When Fejér–Riesz realisability meets the direction of the electric field

A projection lens passes the diffraction orders −M to M of a periodic mask, and their complex amplitudes are free. In scalar theory these orders can form every non-negative image of the same period with harmonics up to 2M. This guide finds where the word "scalar" enters, removes it, and derives the first correction. Cover the text below each "Predict" until you have an answer.

1. Setting and conventions

The wavelength is λ = 193 nm, the numerical aperture is 0.93, and the image period is p = 500 nm. The illumination is a coherent plane wave on the axis. The image lies in a medium of refractive index 1, at best focus z = 0. Define

q = 2π/p, κ = 2π/λ, s = q/κ = λ/p.

Order m travels in the xz plane at an angle θₘ to the z axis, with sin θₘ = ms. Its complex electric-field amplitude in the image is aₘ. Intensity means the squared modulus of the complex electric field, without constant prefactors. A prime is a derivative with respect to x, and ∗ is complex conjugation.

Predict: which orders pass the lens?

Here s = 0.386. Order 2 has sin θ₂ = 0.772, below the numerical aperture, and order 3 would need 1.16, above it. So M = 2: five orders, and harmonics up to 4.

2. The scalar result

Let the target be

S(x) = Σ cₖ e^(ikqx), k = −N to N, with S ≥ 0, c₋ₖ = cₖ∗ and c_N ≠ 0.

Put z = e^(iqx) and form the polynomial Q(z) = z^N Σ cₖ zᵏ, of degree 2N. Since c₋ₖ = cₖ∗, a root ζ off the unit circle comes with the root 1/ζ∗, of the same multiplicity. A root on the circle has even multiplicity, because S is real there and does not change sign.

Predict: how can half of the roots carry all the information?

For |z| = 1,

|z − 1/ζ∗| = |z − ζ| / |ζ|.

Partner roots therefore contribute equal factors up to a constant. Keep one root from each pair, and half of each multiple root on the circle. This leaves N roots ζⱼ, and since S = |Q| on the circle,

S = C ∏ |z − ζⱼ|² = |P(z)|², with C > 0.

P has degree N, hence N + 1 coefficients. For N = 2M, multiplying P by z^(−M) leaves the modulus unchanged and gives the field

F(x) = Σ aₘ e^(imqx), m = −M to M, with S = |F|².

A target with fewer harmonics is covered by setting the surplus coefficients to zero.

3. Where the assumption enters

The algebra produces one complex function F. The optical step is to call |F|² the intensity. That step adds the amplitudes of different orders as numbers, which requires their electric fields to point along one common direction.

Predict: for which linear polarisation is this requirement met at every angle?

It is met for TE polarisation, with the electric field along y. All orders travel in the xz plane, so y is perpendicular to each of them, and the scalar result holds without change.

For TM polarisation the electric field lies in the xz plane and must be perpendicular to the direction of travel (sin θₘ, 0, cos θₘ). Its unit vector is

eₘ = (cos θₘ, 0, −sin θₘ),

which turns with the order. This is the case to work out.

4. The first correction

Keep the amplitudes aₘ that the scalar construction supplies, and give them TM polarisation. The two field components are

Eₓ = Σ aₘ cos θₘ e^(imqx),
E_z = −Σ aₘ sin θₘ e^(imqx).

Predict: which component changes the image at the lowest order in s? Decide before expanding.

Start with E_z. Because sin θₘ = ms, and F′ = iq Σ m aₘ e^(imqx), one has without approximation

E_z = (i/κ) F′.

Its squared modulus is |F′|²/κ², of order s² at fixed amplitudes and fixed qx.

For Eₓ, expand cos θₘ = √(1 − m²s²) = 1 − m²s²/2 + O(s⁴). Since F″ = −q² Σ m² aₘ e^(imqx),

Eₓ = F + F″/(2κ²) + O(s⁴).

Its squared modulus is |F|² + Re(F∗F″)/κ² + O(s⁴). Both components therefore contribute at order s².

Predict: add the two contributions. Can the sum be written in terms of S alone, without knowing the phase of F?

Differentiating S = F∗F twice gives

S″ = 2|F′|² + 2 Re(F∗F″).

This is the required combination. The TM image T = |Eₓ|² + |E_z|² is

T(x) = S(x) + S″(x)/(2κ²) + O(s⁴).

The first correction depends on the scalar image and the wavelength. Different fields F with the same S receive the same correction at this order.

In harmonics, the correction multiplies cₖ by 1 − k²s²/2. A Gaussian blur of standard deviation σ multiplies cₖ by exp(−k²q²σ²/2), which has the same first two terms if σ = 1/κ. Through order s², the TM image is thus the scalar image blurred with σ = λ/(2π) = 30.7 nm.

Predict: what happens at a point where S = 0?

There F = 0, so S″ = 2|F′|², and the correction is |F′|²/κ². This equals |E_z|² exactly. The rest of T at that point is |Eₓ|², which is not negative. At a zero of the scalar image, the first correction is therefore a lower bound on the TM intensity.

5. Its size for a five-order target

Take a target that uses all five orders with equal amplitudes aₘ = 1/5:

S(x) = [sin(5πx/p) / (5 sin(πx/p))]².

Its value at x = 0 is 1, and it vanishes at x = p/5, 2p/5, 3p/5 and 4p/5. Its harmonic coefficients are cₖ = (5 − |k|)/25.

Predict: will the correction raise or lower the intensity at x = 0?

It lowers it, because S has a maximum there. From the coefficients,

S″(0) = −q² Σ k² cₖ = −4q²,

so the correction is −2s².

At the zero x = jp/5, with j = 1 or 2, |F′| = (q/2)/sin(πj/5). The correction there is

s² / (4 sin²(πj/5)).

The complete TM image follows from Eₓ and E_z without expansion:

T = [(1 + 2 cos θ₁ cos qx + 2 cos θ₂ cos 2qx)/5]² + [2s(sin qx + 2 sin 2qx)/5]².

In units of the scalar intensity at x = 0, the values are:

At x = 0
  scalar image: 1
  first correction: −0.298
  scalar image plus correction: 0.702
  complete TM image: 0.678

At x = p/5
  scalar image: 0
  first correction: 0.108
  complete TM image: 0.120

At x = 2p/5
  scalar image: 0
  first correction: 0.0412
  complete TM image: 0.0416

The ratio of the intensity at p/5 to that at 0, which is zero in scalar theory, becomes 0.176 in the complete TM image.

Intensity, in units of the scalar value at x = 0, is plotted over one period for the five equal amplitudes, with λ = 193 nm and p = 500 nm. The complete TM image has a lower central peak than the scalar image, light at the scalar zeros, and less light at the scalar side maxima. The scalar image plus the first correction reproduces all three changes.

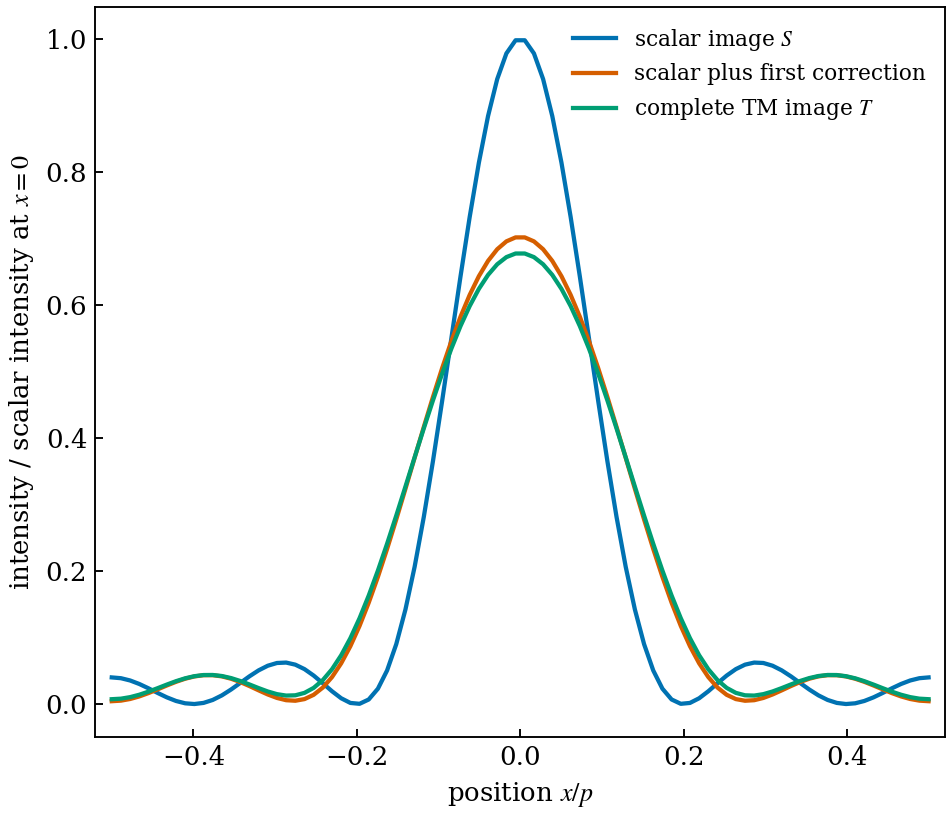

6. Can new amplitudes repair the image?

The amplitudes are free, so the failure of the scalar choice does not yet prove that the target is out of reach. Look at the fourth harmonic.

Predict: which pairs of orders can produce it?

An interference term between orders m and n has harmonic m − n. With orders −2 to 2, the difference 4 comes from the pair 2 and −2 alone. Their unit vectors have the scalar product

e₂ · e₋₂ = cos²θ₂ − sin²θ₂ = 1 − 8s².

The TM coefficient is therefore a₂a₋₂∗(1 − 8s²). This factor coincides with 1 − k²s²/2 at k = 4, so for this harmonic the first correction is already complete.

In the setting the factor is −0.192. It is negative: the fourth harmonic is reversed relative to its scalar value. If orders 2 and −2 are used alone, with amplitudes 1/2, the scalar image cos²(2qx) turns into

T = 1/2 + (1/2)(1 − 8s²) cos(4qx),

with minima where the scalar image has maxima.

Now bound what free amplitudes can do. The mean TM intensity is Σ|aₘ|², since each eₘ has unit length. Also 2|a₂a₋₂| ≤ |a₂|² + |a₋₂|² ≤ Σ|aₘ|². Hence every TM image formed by these five orders obeys

|c₄|/c₀ ≤ |1 − 8s²|/2 = 0.0960.

The target of section 5 has c₄/c₀ = 1/5 = 0.200, which is above the bound. No choice of the five complex amplitudes forms it in TM polarisation, even up to a scale factor. In scalar theory the corresponding bound is 1/2, and the target satisfies it.

7. Two checks for yourself

Check A. Keep the five orders and increase the period, so that s becomes small. The bound above then approaches 1/2 and no longer excludes the target. Does the target become exactly realisable in TM at some finite period?

Answer: no. At its four zeros both Eₓ and E_z would have to vanish. With z = e^(iqx), the function z²E_z is a polynomial of degree at most 4, so with those four roots it must equal a constant times 1 + z + z² + z³ + z⁴. Its z² coefficient belongs to order 0 and is zero, because sin θ₀ = 0. The constant is then zero, and so is every aₘ with m ≠ 0. What remains is the uniform field a₀, which cannot form the target. The correction shrinks as s², but exact realisability does not return at any finite period.

Check B. Let the light consist of equal, mutually incoherent TE and TM parts with the same amplitudes aₘ. What is the first correction?

Answer: the two intensities are averaged. The TE part gives S and the TM part gives S + S″/(2κ²), so the image is S + S″/(4κ²) + O(s⁴). At x = p/5 in the target of section 5, the first correction becomes 0.0539.

The realisability theorem for a single complex function is untouched by all this. What changes is its optical reading: in TM polarisation the intensity is the sum of two squared moduli, and both are tied to the same five amplitudes.